# Residual-resistivity decay with finite interface capture

**Student:** A liner takes solute out of an alloy film during an anneal, and the resistivity due to that solute falls. Why can't I set the concentration to zero at the liner and read a diffusion coefficient off the decay time?

**Lecturer:** Zero concentration at the liner is the limit of infinitely fast capture. With a finite capture rate, the decay time depends on that rate as well as on diffusion. We shall derive the decay for any capture rate from five premises.

1. The film is laterally uniform and has a fixed thickness $h$. The depth $x$ runs from the top, $x=0$, to the liner, $x=h$.
2. The solute has number density $c(x,t)$ and flux $J=-D\,\partial c/\partial x$, with constant $D>0$. Inside the film it is neither created, trapped nor precipitated.
3. The top is blocked, $J(0,t)=0$. The liner captures solute at the rate $J(h,t)=k\,c(h,t)$ per unit area, with constant $k>0$.
4. The anneal is isothermal and starts at $t=0$ from a uniform density $c_0$.
5. The resistivity is read at a fixed temperature, with the profile frozen and the current flowing along the film. Conduction is local, with resistivity $\rho=\rho_b+ac$, where the background $\rho_b$ and the coefficient $a$ are positive constants. The liner and the captured solute carry no current.

The term $ac$ is the residual resistivity due to the solute, and we want the fraction of it that survives at time $t$.

**Student:** The liner is reacting. What entitles you to a constant $k$?

**Lecturer:** It is a premise, and it restricts the result to capture that neither reverses nor slows down as solute accumulates. Since $k$ is a flux divided by a number density, it is a velocity, the capture velocity.

## The diffusion problem

**Lecturer:** Conservation of solute, $\partial c/\partial t=-\partial J/\partial x$, turns premise 2 into $\partial c/\partial t=D\,\partial^2c/\partial x^2$. Introduce

$$\xi=\frac{x}{h},\qquad \tau=\frac{Dt}{h^2},\qquad u=\frac{c}{c_0},\qquad q=\frac{kh}{D}.$$

With the subscripts $\xi$ and $\tau$ denoting derivatives, premises 2 to 4 become

$$u_\tau=u_{\xi\xi},\qquad u_\xi(0,\tau)=0,\qquad u_\xi(1,\tau)=-q\,u(1,\tau),\qquad u(\xi,0)=1. \tag{1}$$

The minus sign comes from $-D\,\partial c/\partial x=kc$: the density must fall toward the liner to drive solute into it. The one remaining parameter, $q$, is the ratio of the diffusion time $h^2/D$ to the capture time $h/k$. A slow interface reaction means $q\ll1$.

I write $\langle f\rangle=\int_0^1 f\,d\xi$ for a depth average. The fraction of the solute still in the film is then $F=\langle u\rangle$.

**Student:** You will now separate variables and assume that every mode decays. Why couldn't one stay constant, or grow?

**Lecturer:** Put $u=\phi(\xi)e^{-\lambda\tau}$ into the differential equation and the two boundary conditions:

$$-\phi''=\lambda\phi,\qquad \phi'(0)=0,\qquad \phi'(1)=-q\phi(1).$$

This is a regular Sturm–Liouville problem with real, separated boundary conditions. By the Sturm–Liouville theorem its eigenvalues are real, and its eigenfunctions, which can be taken real, are complete among the square-integrable functions on the interval. Multiply the equation by $\phi$ and integrate by parts:

$$\lambda\langle\phi^2\rangle=\langle\phi'^2\rangle+q\,\phi(1)^2.$$

The right side is a sum of non-negative terms. For it to vanish, $\phi$ would have to be constant and zero at the liner, hence zero everywhere. So $\lambda>0$, and we may write $\lambda=b^2$ with $b>0$.

The solutions are combinations of $\cos b\xi$ and $\sin b\xi$, and the blocked top removes the sine. The liner condition then reads $b\sin b=q\cos b$. A zero of $\cos b$ cannot satisfy it, because the left side is nonzero there. We may therefore divide by $\cos b$:

$$b\tan b=q. \tag{2}$$

**Student:** That is transcendental. How do I know that I have found all its roots?

**Lecturer:** Between $(n-1)\pi$ and $(n-\tfrac12)\pi$ the function $b\tan b$ rises continuously and strictly from zero to infinity, so it passes through $q$ once. Between $(n-\tfrac12)\pi$ and $n\pi$ it is negative and cannot equal $q$. The positive roots are thus

$$(n-1)\pi<b_n<\left(n-\tfrac12\right)\pi,\qquad n=1,2,\dots,$$

with eigenfunctions $\phi_n=\cos b_n\xi$.

## The weights of the modes

**Student:** Those roots are not multiples of $\pi$, so this is no ordinary Fourier series. Why should the cosines be orthogonal?

**Lecturer:** Multiply the equation for $\phi_m$ by $\phi_n$, do the reverse, subtract and integrate:

$$(b_m^2-b_n^2)\langle\phi_m\phi_n\rangle=\Big[\phi_m\phi_n'-\phi_n\phi_m'\Big]_0^1.$$

At the top both derivatives vanish. At the liner each derivative is $-q$ times its function, so the two products cancel. For $m\ne n$ this leaves $\langle\phi_m\phi_n\rangle=0$.

We need two further integrals,

$$I_n=\langle\phi_n\rangle=\frac{\sin b_n}{b_n},\qquad N_n=\langle\phi_n^2\rangle=\frac{b_n+\sin b_n\cos b_n}{2b_n}.$$

Expand the initial state as $1=\sum_nA_n\phi_n$, multiply by $\phi_m$ and average. Orthogonality gives $A_m=I_m/N_m$, and attaching to each mode its time factor gives

$$u(\xi,\tau)=\sum_{n=1}^\infty A_n\cos(b_n\xi)\,e^{-b_n^2\tau},\qquad A_n=\frac{2\sin b_n}{b_n+\sin b_n\cos b_n}. \tag{3}$$

Averaging over depth supplies another factor $I_n$, so mode $n$ enters $F$ with the weight $w_n=A_nI_n=I_n^2/N_n=A_n^2N_n$.

**Student:** The weight is still full of sines, and $q$ is nowhere in it.

**Lecturer:** Equation (2) trades the sines for $q$. With $\tan b_n=q/b_n$,

$$\sin^2b_n=\frac{\tan^2b_n}{1+\tan^2b_n}=\frac{q^2}{b_n^2+q^2},\qquad \sin b_n\cos b_n=\frac{\tan b_n}{1+\tan^2b_n}=\frac{b_nq}{b_n^2+q^2}.$$

Hence

$$I_n^2=\frac{q^2}{b_n^2(b_n^2+q^2)},\qquad N_n=\frac{b_n^2+q^2+q}{2(b_n^2+q^2)}.$$

The factor $b_n^2+q^2$ cancels in the quotient $I_n^2/N_n$, and we obtain

$$\boxed{F=\sum_{n=1}^\infty w_n\,e^{-b_n^2Dt/h^2},\qquad w_n=\frac{2q^2}{b_n^2\,(b_n^2+q^2+q)}.} \tag{4}$$

Every weight is positive. Parseval's identity for the expansion of the constant 1 gives $\sum_nw_n=\sum_nA_n^2N_n=1$. So $F$ starts at 1 and falls monotonically to zero.

**Student:** I object to the starting point. A uniform profile has zero slope at the liner, but your boundary condition demands the slope $-q$.

**Lecturer:** The boundary condition is imposed for $\tau>0$. Since $N_n>\tfrac12$, we have $|A_n|<2/b_n$, and since $b_n>(n-1)\pi$, the exponentials make series (3) and its differentiated series converge uniformly in $\xi$ at any positive time. The series therefore satisfies the equation and both boundary conditions there. It reaches the initial state in the mean square, because

$$\langle(u-1)^2\rangle=\sum_nw_n\left(1-e^{-b_n^2\tau}\right)^2\longrightarrow0\qquad(\tau\to0).$$

That requires no agreement of the slopes at $\tau=0$, and it suffices to fix the solution. The difference $v$ of two solutions obeys

$$\frac{d}{d\tau}\langle v^2\rangle=-2\langle v_\xi^2\rangle-2q\,v(1,\tau)^2\le0,$$

so if $\langle v^2\rangle$ starts at zero, it stays zero.

**Student:** Does the solute that leaves the film match what the liner captures?

**Lecturer:** Mode by mode, $b_n^2w_n=A_nb_n\sin b_n=qA_n\cos b_n$. Summing with the time factors gives $dF/d\tau=-q\,u(1,\tau)$. In the original variables this is $d(hc_0F)/dt=-k\,c(h,t)$, which is the required balance.

## From solute content to resistivity

**Student:** You have found how much solute is left, and I asked about resistivity. The depleted layer near the liner conducts better than the rest, so the current will favour it. Surely I can't just average the resistivity.

**Lecturer:** Correct, the layers conduct in parallel. The electric field along the film is the same at every depth, so their conductivities add. The effective resistivity $\rho_{\rm eff}$ and the solute resistivity fraction $R$ are

$$\rho_{\rm eff}=\frac{1}{\langle1/\rho\rangle},\qquad R=\frac{\rho_{\rm eff}-\rho_b}{\Delta\rho_0},\qquad \Delta\rho_0=ac_0. \tag{5}$$

The plain average is $\bar\rho=\rho_b+\Delta\rho_0F$, so $\bar\rho-\rho_{\rm eff}=\Delta\rho_0(F-R)$. To bound this difference, write $\rho=\bar\rho+\delta$ with $\delta=\Delta\rho_0(u-F)$, and use the algebraic identity

$$\frac1\rho=\frac1{\bar\rho}-\frac{\delta}{\bar\rho^{\,2}}+\frac{\delta^2}{\bar\rho^{\,2}\rho}.$$

The middle term averages to zero. Averaging the identity and multiplying by $\bar\rho\,\rho_{\rm eff}$ gives

$$\bar\rho-\rho_{\rm eff}=\frac{\rho_{\rm eff}}{\bar\rho}\left\langle\frac{\delta^2}{\rho}\right\rangle.$$

The maximum principle for the diffusion equation, with non-negative initial data and $q>0$, gives $u\ge0$ and hence $\rho\ge\rho_b>0$. The right side is then non-negative, so $\rho_{\rm eff}/\bar\rho\le1$, and the right side is at most $\langle\delta^2\rangle/\rho_b$. Dividing by $\Delta\rho_0$,

$$0\le F-R\le rV,\qquad r=\frac{\Delta\rho_0}{\rho_b},\qquad V=\langle(u-F)^2\rangle. \tag{6}$$

**Student:** Now I need the variance $V$, which means going back to the whole profile.

**Lecturer:** Orthogonality does that work. From (3), $\langle u^2\rangle=\sum_nw_ne^{-2b_n^2\tau}$, which is $F$ at twice the time. Therefore

$$V(\tau)=F(2\tau)-F(\tau)^2.$$

There is also a bound that holds at all times. The mean-square deviation of $u$ from a constant is smallest when that constant is its mean, so replacing $F$ by $e^{-b_1^2\tau}$ cannot lower it. Expanding that constant with $1=\sum_nA_n\phi_n$ gives

$$V\le\sum_{n=2}^\infty w_n\left(e^{-b_n^2\tau}-e^{-b_1^2\tau}\right)^2\le\sum_{n=2}^\infty w_n=1-w_1.$$

The first mode has dropped out, and each remaining squared bracket is at most 1. Under the five premises, then,

$$\boxed{F-r\,(1-w_1)\le R\le F.} \tag{7}$$

Series (4) is the solute resistivity fraction to within $r(1-w_1)$. The two coincide as $r\to0$ at any $q$, and as $w_1\to1$ at any fixed $r$.

## Fast and slow capture

**Student:** Where is my perfectly absorbing liner in all this?

**Lecturer:** Let $q\to\infty$. Equation (2) drives $b_n$ to $(n-\tfrac12)\pi$, and $w_n$ tends to $2/b_n^2$. For $n\ge2$ the weights stay below the summable sequence $2/[(n-1)\pi]^2$, so we may take the limit term by term:

$$F\to\frac{8}{\pi^2}\sum_{n=1}^\infty\frac{1}{(2n-1)^2}\exp\left[-\frac{(2n-1)^2\pi^2Dt}{4h^2}\right].$$

The longest decay time is then $4h^2/(\pi^2D)$, and $k$ has disappeared.

**Student:** And for a slow reaction, do I still need infinitely many roots?

**Lecturer:** Since $\tan b_1>b_1$, equation (2) gives $b_1^2<q$, so the first root becomes small with $q$. Expand the tangent:

$$q=b_1^2+\tfrac13b_1^4+\tfrac{2}{15}b_1^6+O(b_1^8).$$

Insert $b_1^2=q+\alpha_2q^2+\alpha_3q^3+\dots$ and compare powers of $q$. The second order gives $\alpha_2+\tfrac13=0$, and the third gives $\alpha_3+\tfrac23\alpha_2+\tfrac2{15}=0$. Thus

$$b_1^2=q\left[1-\frac q3+\frac{4q^2}{45}+O(q^3)\right].$$

Putting this into (4),

$$\frac1{w_1}=\left(1-\frac q3+\frac{4q^2}{45}\right)\left(1+\frac q3+\frac{2q^2}{45}\right)+O(q^3)=1+\frac{q^2}{45}+O(q^3).$$

The linear terms cancel, so all the higher modes together carry the weight $1-w_1=q^2/45+O(q^3)$. They also decay faster than the first mode, which confines $F$ to

$$w_1e^{-t/t_1}\le F\le e^{-t/t_1},\qquad t_1=\frac{h^2}{Db_1^2}=\frac hk\left[1+\frac q3+O(q^2)\right]. \tag{8}$$

The same small weight $1-w_1$ controls the gap in (7). As $q\to0$ at fixed $r$ and $kt/h$, both $F$ and $R$ therefore tend to $e^{-kt/h}$, and this time $D$ has disappeared.

**Student:** Then both limits end in an exponential. What do I get if I fit a slow-capture decay with the perfect-sink formula?

**Lecturer:** By (6) and (8), $F-R\le rF(2\tau)\le re^{-2t/t_1}$, so $R$ has the same late decay time $t_1$ as $F$. Equating it to $4h^2/(\pi^2D_{\rm app})$ gives an apparent diffusion coefficient

$$D_{\rm app}=\frac{4b_1^2}{\pi^2}\,D. \tag{9}$$

Because $b_1<\pi/2$, this underestimates $D$ for every finite $k$. At small $q$ its leading term is $4kh/\pi^2$, which is proportional to the thickness and contains no $D$.

**Student:** Can the two rates be separated without assuming either limit?

**Lecturer:** Use the area under the solute fraction $F$. Define $U(\xi)=\int_0^\infty u\,d\tau$ and integrate (1) over time. Since $u$ goes from 1 to 0,

$$U''=-1,\qquad U'(0)=0,\qquad U'(1)=-qU(1).$$

The first two conditions give $U'=-\xi$, and the third gives $U(1)=1/q$. So $U=1/q+(1-\xi^2)/2$, whose average is $1/q+1/3$. Restoring the time unit $h^2/D$,

$$\bar t=\int_0^\infty F\,dt=\frac hk+\frac{h^2}{3D}. \tag{10}$$

This is the mean time to capture, since $-dF/dt$ is the distribution of capture times and an integration by parts turns its first moment into the area under $F$. The interface and diffusion contributions add at every $q$. For films that share $k$ and $D$, the ratio $\bar t/h$ is linear in $h$, with intercept $1/k$ and slope $1/(3D)$.

A resistivity measurement gives the area under $R$. Each squared bracket in our bound on $V$ is at most $e^{-2t/t_1}$, so $V\le(1-w_1)e^{-2t/t_1}$. Integrating (6) over time then gives

$$0\le\bar t-\int_0^\infty R\,dt\le r\int_0^\infty V\,dt\le\tfrac12\,r\,(1-w_1)\,t_1.$$

The area under $R$ therefore serves to separate the two rates when this last bound is small compared with both terms of (10). At any given $q$, a sufficiently small $r$ ensures that.

## A Cu–Mn film with a slow interface reaction

**Student:** Show me the sizes for manganese leaving a copper film.

**Lecturer:** Take a model Cu–Mn film of thickness 50 nm, annealed at 400 °C. For that temperature assume a diffusion coefficient $D$ of 10 nm²/s and a capture velocity $k$ of 0.04 nm/s. At the reading temperature assume a background $\rho_b$ of 2.5 × 10⁻⁸ Ω m and an initial solute term $\Delta\rho_0$ of 5.0 × 10⁻⁸ Ω m, so that $r$ is 2.0. These four values are assumed parameters, and the results belong to the model.

The diffusion time $h^2/D$ is 250 s and the capture time $h/k$ is 1250 s, which makes $q$ equal to 0.20. Equations (2) and (4) give:

| $n$ | $b_n$ | $w_n$ | Decay time $h^2/(Db_n^2)$ in s |
|---|---|---|---|
| 1 | 0.4328 | 0.99919 | 1334 |
| 2 | 3.204 | 7.42 × 10⁻⁴ | 24.4 |
| 3 | 6.315 | 5.00 × 10⁻⁵ | 6.27 |
| 4 | 9.446 | 1.00 × 10⁻⁵ | 2.80 |

The higher modes together weigh 8.1 × 10⁻⁴. By (7), $R$ lies within 0.0016 of $F$ throughout the anneal.

**Student:** The solute term starts out larger than the background. I would like to see the parallel conduction calculated directly.

**Lecturer:** Insert profile (3) into (5) and integrate over depth. I keep four modes in $u$ and in $F$. Since $b_5>4\pi$, the terms omitted from $F$ sum to less than $e^{-16\pi^2\tau}$, which is 3.5 × 10⁻¹⁷ at the earliest time listed.

| $t$ in s | $F$ from (4) | $R$ from (5) | $F-R$ | Bound $rV$ | $\rho_{\rm eff}$ in Ω m |
|---|---|---|---|---|---|
| 60 | 0.95532 | 0.95489 | 4.3 × 10⁻⁴ | 0.0012 | 7.27 × 10⁻⁸ |
| 600 | 0.63734 | 0.63705 | 2.9 × 10⁻⁴ | 6.6 × 10⁻⁴ | 5.69 × 10⁻⁸ |
| 1800 | 0.25931 | 0.25924 | 7.2 × 10⁻⁵ | 1.1 × 10⁻⁴ | 3.80 × 10⁻⁸ |
| 3600 | 0.06730 | 0.06729 | 6.5 × 10⁻⁶ | 7.3 × 10⁻⁶ | 2.84 × 10⁻⁸ |

In each row the difference is positive and below its bound. Once the first mode dominates, the density at the liner is $\cos b_1$ times that at the top, a factor of 0.908. The profile is thus nearly flat, which keeps $R$ close to $F$ even with $r>1$.

The first mode puts the time at which one tenth of the solute remains at $t_1\ln(10w_1)$, or 3071 s. The mean capture time (10) is 1333 s, of which diffusion contributes 83.3 s.

**Student:** And if I had set the concentration to zero at the liner?

**Lecturer:** With the same $D$ you would have predicted a longest decay time of 101 s instead of 1334 s. Fitting the model film's late decay with that boundary condition, you would have found from (9) an apparent diffusion coefficient of 0.759 nm²/s, too small by a factor of 13.2.

The longest decay time $t_1$ follows $h/k$ when capture is slow and levels off at the perfect-sink value only when capture is fast, staying above both limits throughout. The plot shows it against $k$, with $h$ held at 50 nm and $D$ at 10 nm²/s. Our model film, at a capture velocity of 0.04 nm/s, lies on the slow side, where the decay time says little about $D$.

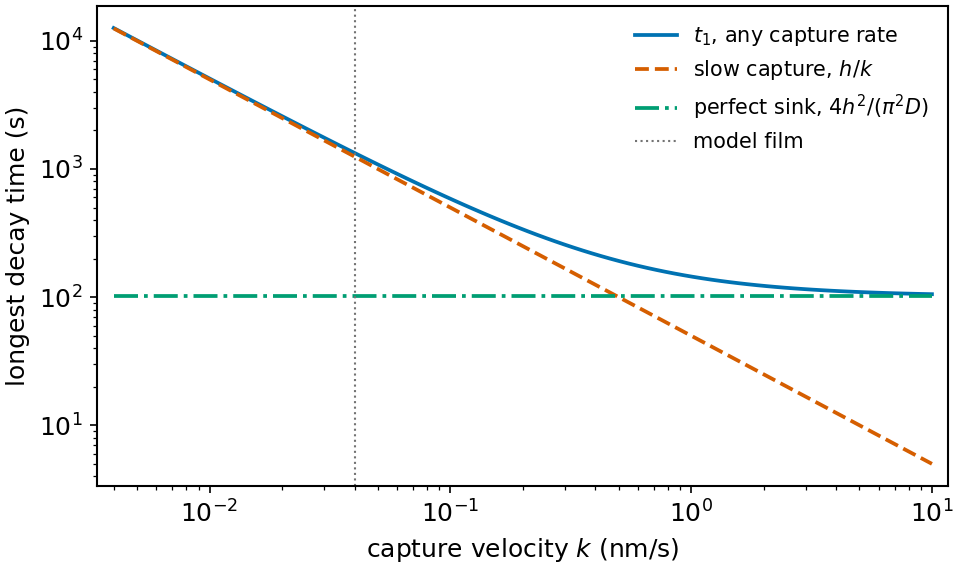

